Dear colleague,

A hillock on a compressed metal film grows at the rate at which atoms reach its root. The problem below turns that statement into a growth rate for a model interconnect film on an oxidised silicon wafer.

## Problem

A round hillock of radius $a$ stands on the film, below an upper electrode that is separated from the film surface by an open gap $g$. Atoms reach the hillock through a thin feeding layer of thickness $s$ in the film. The layer is free of stress at the root, $r=a$, and is held at the compression $\sigma_0$ at the outer radius $r=b$. The wafer is baked at temperature $T$ for a time $t$.

| Quantity | Value | Status |
|---|---|---|
| temperature $T$ | 400 K | given |
| bake time $t$ | 10⁵ s | given |
| gap $g$ | 1000 nm | given |
| hillock radius $a$ | 500 nm | given |
| outer radius $b$ | 10000 nm | assumed |
| compression $\sigma_0$ at $b$ | 50 MPa | assumed |
| atomic volume $\Omega$ | 0.017 nm³ | assumed |
| layer thickness $s$ | 0.5 nm | assumed |
| diffusivity $D$ in the layer | 2 × 10⁻¹⁴ m²/s | assumed |

1. Derive the compression $p(r)$ in the layer and the growth rate $dh/dt$.
2. Find the growth rate and the height gained in the bake. Does a hillock that starts at zero height touch the upper electrode?
3. How does the rate change if the radius is $a/2$, with all other data kept?
4. Suppose that a profile scan after the bake gives a height of 300 nm, a made-up reading. Which transport parameter follows from it?

## Premises

I count $p$ as positive in compression, so the stress in the tension-positive convention is $-p$. The stress in the layer is taken as hydrostatic, and $\Omega$ as independent of $p$. At fixed temperature the chemical potential of an atom is then

$$\mu=\mu_0+p\,\Omega .$$

The layer contains $1/\Omega$ atoms per unit volume. Their drift velocity is linear in the force $-d\mu/dr$, with mobility $D/(kT)$ and a diffusivity $D$ that is uniform and independent of $p$.

The flow is radial and steady throughout the bake, and atoms are neither stored nor released between $a$ and $b$. Every atom that arrives at the root joins the hillock there and lifts it as a cylinder of constant radius $a$.

## Solution

### 1. Stress profile and growth rate

Atomic density times drift velocity gives the outward flux

$$J_r=-\frac{1}{\Omega}\,\frac{D}{kT}\,\frac{d\mu}{dr}=-\frac{D}{kT}\,\frac{dp}{dr}.$$

Since $p$ rises outwards, $J_r$ is negative and the atoms move towards the root. The number that crosses a cylinder of radius $r$ and height $s$ inwards per unit time is

$$\dot N=2\pi r s\,\frac{D}{kT}\,\frac{dp}{dr}.$$

In the steady state $\dot N$ is the same at every $r$. Hence $r\,dp/dr$ is a constant $C$, and integration from the root, where $p(a)=0$, gives $p=C\ln(r/a)$. The condition $p(b)=\sigma_0$ fixes $C=\sigma_0/\ln(b/a)$, so that

$$p(r)=\sigma_0\,\frac{\ln(r/a)}{\ln(b/a)},\qquad \dot N=\frac{2\pi s D\,\sigma_0}{kT\,\ln(b/a)} .$$

Each atom adds the volume $\Omega$ to the hillock, whose cross-section is $\pi a^2$. From $\pi a^2\,dh/dt=\Omega\dot N$ follows Tu's growth rate,

$$\boxed{\frac{dh}{dt}=\frac{2\,\sigma_0\,\Omega\,s\,D}{kT\,a^2\,\ln(b/a)}}$$

The units agree: $\sigma_0\Omega/(kT)$ is a pure number, $sD$ has the unit m³/s, and division by $a^2$ leaves m/s.

### 2. Numbers for the bake

The factors are

- thermal energy: $kT$ = 5.52 × 10⁻²¹ J;
- work per atom: $\sigma_0\Omega$ = 8.50 × 10⁻²² J;
- their ratio: $\sigma_0\Omega/(kT)$ = 0.154;
- transport product: $sD$ = 1.00 × 10⁻²³ m³/s;
- geometry: $\ln(b/a)$ = 3.00 and $a^2\ln(b/a)$ = 7.49 × 10⁻¹³ m².

Twice the ratio, times the transport product, divided by the geometric factor, gives

$dh/dt$ = 2 × 0.154 × (1.00 × 10⁻²³ m³/s) / (7.49 × 10⁻¹³ m²) = 4.11 × 10⁻¹² m/s,

or 0.00411 nm/s. The root receives $\dot N$ = 1.90 × 10⁵ atoms per second.

The boundary values and the radius stay fixed, so the height grows linearly in time. In 10⁵ s the hillock gains 411 nm. This is less than the gap of 1000 nm, and the hillock does not touch the upper electrode. Contact would take

$t_g=g/(dh/dt)$ = (1.00 × 10⁻⁶ m) / (4.11 × 10⁻¹² m/s) = 2.43 × 10⁵ s

under the same conditions.

The flow can be checked by adding up the compression needed to drive it through successive rings. A ring of width $dr$ needs $dp=\dot N kT\,dr/(2\pi r sD)$. Summed numerically from $a$ to $b$ with the value of $\dot N$ above, the rings need 50.0 MPa, which is the imposed $\sigma_0$.

### 3. Half the radius

With $b$ and $\sigma_0$ kept, the ratio of the two rates is

$$\frac{(dh/dt)_{a/2}}{(dh/dt)_{a}}=\frac{4\,\ln(b/a)}{\ln(2b/a)},$$

which equals 3.25. The thinner hillock rises faster although it receives fewer atoms: its $\dot N$ is 0.812 times the former value. The smaller cross-section outweighs the weaker supply.

The general trend follows from the denominator of the growth rate:

$$\frac{d}{da}\left[a^2\ln\frac{b}{a}\right]=a\left(2\ln\frac{b}{a}-1\right).$$

This is positive for $a<b/\sqrt{e}$. In that range a smaller radius gives a faster rise at fixed $b$. Here $b/\sqrt{e}$ = 6070 nm, and both radii lie below it.

The height gained in the bake falls steeply with increasing radius and crosses the gap of 1000 nm between the two radii compared here. It is plotted as $(dh/dt)\,t$ against $a$ for $t$ = 10⁵ s, with $b$ = 10000 nm, $\sigma_0$ = 50 MPa and the other data of the table held fixed, and with the electrode's effect on growth left out. The hillock of half the radius would therefore touch the upper electrode before the bake ends, while the one of the given radius does not.

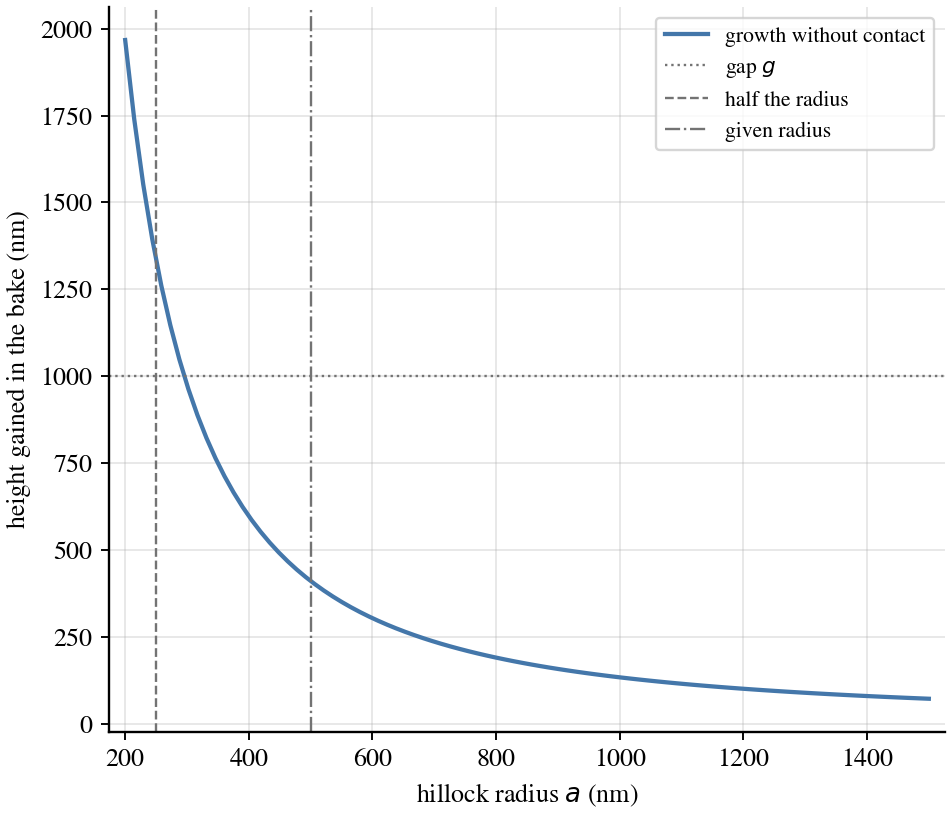

### 4. What your height reading determines

Thickness and diffusivity enter the growth rate as the product $sD$. Solving for it with $dh/dt=h/t$ gives

$$sD=\frac{h\,kT\,a^2\ln(b/a)}{2\,\sigma_0\,\Omega\,t}.$$

The reading of 300 nm yields $sD$ = 7.30 × 10⁻²⁴ m³/s, which is 0.730 times the product assumed in the table. With the assumed thickness of 0.5 nm, the diffusivity would be 1.46 × 10⁻¹⁴ m²/s. The height alone does not separate $s$ from $D$: doubling one and halving the other leaves it unchanged.

The inferred product also inherits the assumed compression. If $\sigma_0$ were twice as large, the same reading would give half the value of $sD$. An independent value of $\sigma_0$ at the radius $b$ would therefore remove one assumption from your analysis.